# Adsorption curve of a surface sensor limited by mass transfer

A gold film on a chip resonator collects mercury atoms from a stream of nitrogen. The aim is the time $t$ at which a fraction $q$ of its adsorption sites is filled, when the gas must resupply the mercury that the film removes.

Work with a pencil. At each **Predict** prompt, write down your answer before reading on.

## 1. The model and its conventions

The film is a model surface with these properties.

- It has $N$ equivalent sites per unit area. Each site holds one mercury atom.
- Adsorption is irreversible: a filled site stays filled, and no atom moves into the gold.
- An empty site fills at the rate $k c_s$, where $c_s$ is the number concentration of mercury in the gas next to the surface. The rate constant $k$ has the unit m³/s.
- The coverage $q$ and the concentration $c_s$ are uniform over the film.
- At $t=0$ the film is bare, so $q(0)=0$.

The nitrogen stream far from the film carries mercury at the constant bulk concentration $c$. The flux toward the film, counted positive when mercury moves to the gold, is

$$J = h\,(c-c_s).$$

The mass-transfer coefficient $h$ is constant and has the unit m/s. Supply is quasi-steady: the gas near the film stores no mercury, so every atom that arrives is adsorbed at once.

The Damköhler number compares the two velocities in the problem:

$$\mathrm{Da}=\frac{kN}{h}.$$

The product $kN$ is the capture velocity of a bare film, and $h$ is the supply velocity. The result to be derived is

$$\boxed{\,k c t = -\ln(1-q)+\mathrm{Da}\,q\,},\qquad 0\le q<1 .$$

> **Predict.** What should the curve become if supply is so fast that $\mathrm{Da}\to 0$?

The gas at the surface then has the bulk concentration, and each empty site fills at the constant rate $kc$. The empty fraction decays as $1-q=e^{-kct}$. The boxed formula gives the same expression when its last term is dropped.

## 2. First derivation: eliminate the surface concentration

This route finds $c_s$ at each instant, inserts it into the rate law, and integrates a differential equation.

### Step 1: balance the fluxes

Per unit area there are $N(1-q)$ empty sites, and each fills at the rate $kc_s$. The captured flux is therefore $kNc_s(1-q)$. Quasi-steady supply sets it equal to the arriving flux:

$$h(c-c_s)=kNc_s(1-q).$$

> **Predict.** Solve for $c_s$. Does it rise or fall as the film fills?

Divide by $h$ and collect the terms in $c_s$:

$$c = c_s\left[1+\mathrm{Da}(1-q)\right],\qquad c_s=\frac{c}{1+\mathrm{Da}(1-q)} .$$

As $q$ grows the denominator shrinks, so $c_s$ rises. It starts at $c/(1+\mathrm{Da})$ on the bare film and tends to $c$ as the film fills. A film with fewer empty sites draws less mercury and depletes the gas less.

### Step 2: write the rate of filling

The coverage grows at the rate $dq/dt=kc_s(1-q)$. Inserting $c_s$ gives

$$\frac{dq}{dt}=\frac{kc\,(1-q)}{1+\mathrm{Da}(1-q)} .$$

> **Predict.** Two effects now compete: empty sites disappear, while $c_s$ recovers. Can the filling rate increase with time?

Write $u=1-q$ for the empty fraction. The rate is proportional to $u/(1+\mathrm{Da}\,u)$, whose derivative with respect to $u$ is $1/(1+\mathrm{Da}\,u)^2$. This is positive, so the rate falls as $u$ falls. The recovery of $c_s$ softens the decline without reversing it.

### Step 3: separate the variables

Turn the rate upside down and multiply by $kc$:

$$kc\,\frac{dt}{dq}=\frac{1+\mathrm{Da}(1-q)}{1-q}=\frac{1}{1-q}+\mathrm{Da} .$$

> **Predict.** Which of the two terms will produce the logarithm, and which the straight line?

The time spent per unit of coverage has split into a sum. The first term comes from the search for an empty site and grows as sites run out. The second comes from transport through the gas and is the same at every coverage. Integrating from the bare film to coverage $q$,

$$kct=\int_0^q\left(\frac{1}{1-q'}+\mathrm{Da}\right)dq'=-\ln(1-q)+\mathrm{Da}\,q .$$

This completes the first derivation.

## 3. Second derivation: keep an account of exposure

This route does not solve for $c_s$ and sets up no differential equation for $q$. It follows one site by probability and the whole film by counting atoms. The quantity that joins the two is the surface exposure

$$E(t)=\int_0^t c_s(t')\,dt' .$$

### Step 1: follow one site

Treat $c_s(t)$ as a continuous function, as yet unknown, that is common to all sites. Divide the interval from 0 to $t$ into $n$ steps that each contribute the same exposure $E/n$. An empty site fills during one step with probability $kE/n$, up to terms that vanish faster than $1/n$.

> **Predict.** What is the probability that the site is still empty after all $n$ steps, as $n\to\infty$?

The site must survive each step in turn, so the survival probabilities multiply:

$$P_{\text{empty}}=\lim_{n\to\infty}\left(1-\frac{kE}{n}\right)^n=e^{-kE}.$$

The number of sites is taken to be so large that the empty fraction equals this probability. Hence

$$1-q=e^{-kE},\qquad kE=-\ln(1-q).$$

The history of $c_s$ enters through its time integral alone. A weak exposure for a long time and a strong one for a short time leave the same coverage if their integrals agree.

### Step 2: count the atoms

At time $t$ the film holds $Nq$ atoms per unit area. All of them came through the gas.

> **Predict.** Integrate the supply flux $h(c-c_s)$ over time. Which known quantity appears, without any knowledge of how $c_s$ varied?

The integral of $c_s$ is the exposure again:

$$Nq=\int_0^t h(c-c_s)\,dt'=h\,(ct-E).$$

Solve for the exposure that the bulk gas offered:

$$ct=E+\frac{N}{h}\,q .$$

The offered exposure $ct$ exceeds the exposure $E$ felt by the surface. The difference, $Nq/h$, is the price of carrying $Nq$ atoms through the gas.

### Step 3: join the two accounts

Multiply by $k$ and use $kE=-\ln(1-q)$:

$$kct=kE+\frac{kN}{h}\,q=-\ln(1-q)+\mathrm{Da}\,q .$$

The logarithm is the exposure that the sites needed, and the linear term is the exposure lost to transport.

## 4. What each route assumes

Both routes use irreversible filling of equivalent sites, a bare film at the start, uniform coverage, a supply flux linear in $c-c_s$, and constant $h$. They use the remaining premises differently.

| Premise | First route | Second route |
|---|---|---|
| No storage in the gas | fluxes balance at each instant | atom totals balance at time $t$ |
| Surface law | a rate equation for the mean coverage | independent filling chances of single sites |
| Role of $c_s$ | found by solving the flux balance | enters through its time integral |
| Constant $c$ | makes the time integral equal $kct$ | makes the offered exposure equal $ct$ |

> **Predict.** Suppose the bulk concentration varies in time. Which route survives?

Both do. In each, $ct$ is replaced by $\int_0^t c\,dt'$, and the right-hand side of the result is unchanged.

A different surface law separates the routes. If a site filled at a rate proportional to $c_s^2$, its survival would depend on $\int c_s^2\,dt'$, whereas the atom count supplies $\int c_s\,dt'$. The two accounts of the second route would no longer join. The first route could still proceed, by solving a quadratic equation for $c_s$ at each coverage.

Storage in the gas separates them the other way. Let a gas layer of thickness $\ell$ next to the film have the uniform concentration $c_s$. Its balance is

$$\ell\,\frac{dc_s}{dt}=h(c-c_s)-N\frac{dq}{dt}.$$

The instantaneous fluxes now differ, so the algebraic step of the first route is lost. The second route needs one more entry in its account. Integrating the balance and using $kE=-\ln(1-q)$ as before,

$$kct=-\ln(1-q)+\mathrm{Da}\,q+\frac{k\ell}{h}\left[c_s(t)-c_s(0)\right].$$

> **Predict.** How far can storage shift the time at which a given coverage is reached?

Let $c_s$ start between 0 and $c$. At $c_s=0$ the balance makes $c_s$ rise, and at $c_s=c$ it does not let $c_s$ rise further, so $c_s$ stays in this range. The bracket then has a magnitude of at most $c$. Dividing by $kc$ shows that the time shift is at most $\ell/h$. Within this layer model, quasi-steady supply is justified when $\ell/h$ is small compared with the filling time.

## 5. Put numbers on the curve

Take a given bulk concentration $c$ of 2 × 10¹⁷ m⁻³. The model film has an assumed site density $N$ of 10¹⁹ m⁻², an assumed rate constant $k$ of 5 × 10⁻²¹ m³/s and an assumed mass-transfer coefficient $h$ of 0.01 m/s. The results below belong to this model, not to a measured gold film.

The Damköhler number is 5. The two time scales are $1/(kc)$, equal to 1000 s, and $N/(hc)$, equal to 5000 s. On the bare film the surface concentration is 0.167 of the bulk value.

> **Predict.** By half coverage, half of the sites are gone. Has the filling rate also dropped to half its initial value?

From Step 2 of the first derivation, the ratio of the rate at $q=1/2$ to the initial rate is

$$\frac{\tfrac12(1+\mathrm{Da})}{1+\tfrac12\mathrm{Da}} ,$$

which is 0.857 here. The recovery of $c_s$ makes up for much of the loss of sites.

The time to reach a coverage is the sum of a site part, $-\ln(1-q)/(kc)$, and a supply part, $Nq/(hc)$:

| Coverage $q$ | Site part (s) | Supply part (s) | Total time (s) |
|---|---|---|---|
| 0.2 | 223 | 1000 | 1223 |
| 0.5 | 693 | 2500 | 3193 |
| 0.9 | 2303 | 4500 | 6803 |
| 0.99 | 4605 | 4950 | 9555 |

The supply part is the larger one in every row. At a given instant the comparison is different: the supply and site terms of $dt/dq$ have the ratio $\mathrm{Da}(1-q)$. They are equal at $q=1-1/\mathrm{Da}$, which is 0.800. Beyond this coverage the scarcity of sites costs more time per added atom than transport does, although the accumulated supply part is still ahead. The accumulated parts become equal at a coverage of 0.993.

For an assumed gas layer thickness $\ell$ of 1 mm, the bound $\ell/h$ from Section 4 is 0.100 s. This is less than a thousandth of the time to half coverage, so storage in this layer does not spoil the quasi-steady result there.

### Solve for the coverage

The result gives $t$ for a chosen $q$. To reverse it, put $u=1-q$ and rearrange:

$$\mathrm{Da}\,u+\ln u=\mathrm{Da}-kct .$$

> **Predict.** Take the exponential of both sides and multiply by $\mathrm{Da}$. Which function undoes the product on the left?

The equation becomes $(\mathrm{Da}\,u)\,e^{\mathrm{Da}\,u}=\mathrm{Da}\,e^{\mathrm{Da}-kct}$. The Lambert function $W$ is defined by $W(x)e^{W(x)}=x$. With its principal branch, which is positive for positive $x$,

$$q(t)=1-\frac{1}{\mathrm{Da}}\,W\!\left(\mathrm{Da}\,e^{\mathrm{Da}-kct}\right).$$

After 3600 s the model film has a coverage of 0.557. With unlimited supply, $1-e^{-kct}$ would give 0.973.

The horizontal gap between the two curves widens as the coverage rises, because the supply part $Nq/(hc)$ of the time is proportional to $q$. Plotted is the coverage against time for the model film and for unlimited supply, both with $c$ fixed at 2 × 10¹⁷ m⁻³ and $k$ at 5 × 10⁻²¹ m³/s. The model film also has $N$ fixed at 10¹⁹ m⁻² and $h$ at 0.01 m/s.

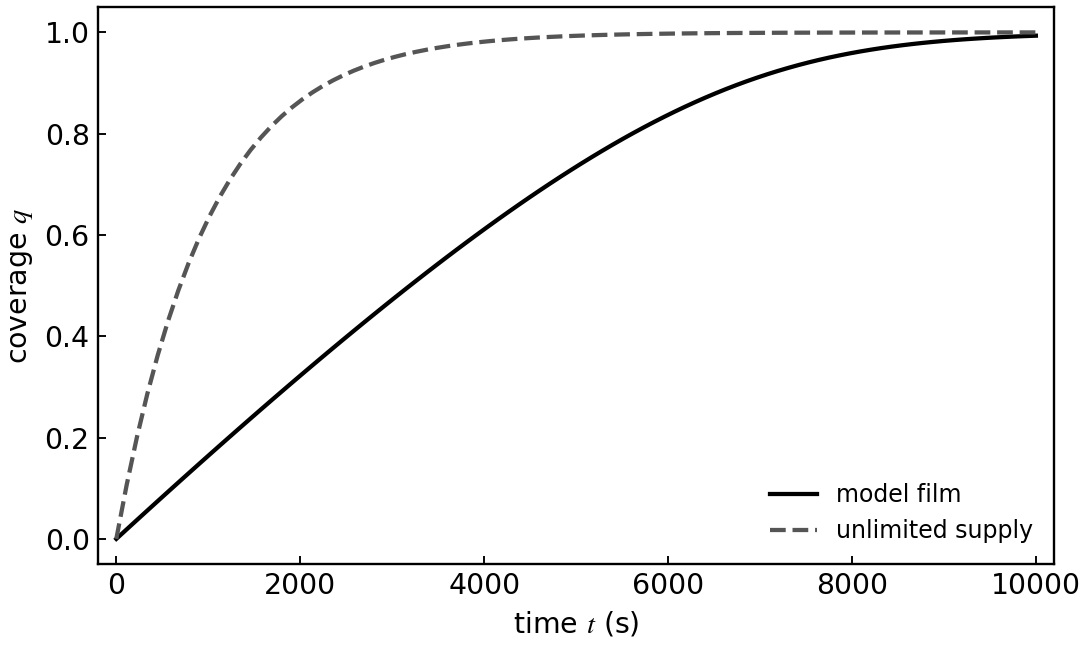

### Turn coverage into frequency

Let the resonator be a thin uniform plate with an assumed mass per area $\sigma$ of 0.005 kg/m². The mercury, of atomic mass $m$, covers one face uniformly and adds neither stiffness nor stress. The kinetic energy of every bending shape then grows by the factor $1+Nqm/\sigma$, while the elastic energy is unchanged. The mode shapes are kept, and

$$\frac{f}{f_0}=\left(1+\frac{Nqm}{\sigma}\right)^{-1/2},\qquad q=\frac{\sigma}{Nm}\left[\left(\frac{f_0}{f}\right)^2-1\right].$$

Here $f_0$ is the frequency with the bare film. With $m$ equal to 200.59 amu, half coverage lowers the frequency by 167 parts per million.

## 6. Test yourself

**Problem 1.** You may double either $k$ or $h$. Which choice shortens the time to half coverage more in the model of Section 5?

*Answer.* The time is $t_{1/2}=\ln 2/(kc)+N/(2hc)$. Doubling $k$ halves the first term and gives 2847 s. Doubling $h$ halves the second and gives 1943 s. Doubling $h$ helps more, because the supply part is the larger one.

**Problem 2.** A second film at the same bulk concentration and with the same assumed $N$ reaches coverage 0.3 after 2400 s and coverage 0.8 after 7200 s. These are made-up readings. Find its $k$ and $h$.

*Answer.* Divide the result by $kcq$:

$$\frac{t}{q}=\frac{1}{kc}\left[\frac{-\ln(1-q)}{q}\right]+\frac{N}{hc}.$$

Plotted against the bracket, $t/q$ is a straight line with slope $1/(kc)$ and intercept $N/(hc)$. The bracket equals $1+q/2+q^2/3+\dots$ and increases with $q$, so two different coverages fix the line. The slope is 1220 s and the intercept is 6560 s. They give a rate constant of 4.11 × 10⁻²¹ m³/s, a mass-transfer coefficient of 0.00763 m/s and a Damköhler number, intercept over slope, of 5.39.

**Problem 3.** Show that for $\mathrm{Da}\to\infty$ at fixed $q<1$ the coverage grows linearly in time, and find the slope.

*Answer.* Divide the result by $\mathrm{Da}$:

$$\frac{hct}{N}=q-\frac{\ln(1-q)}{\mathrm{Da}}\;\longrightarrow\; q .$$

The slope is $hc/N$. It does not contain $k$, so in this limit the early signal measures the supply of mercury and carries no information about the surface reaction.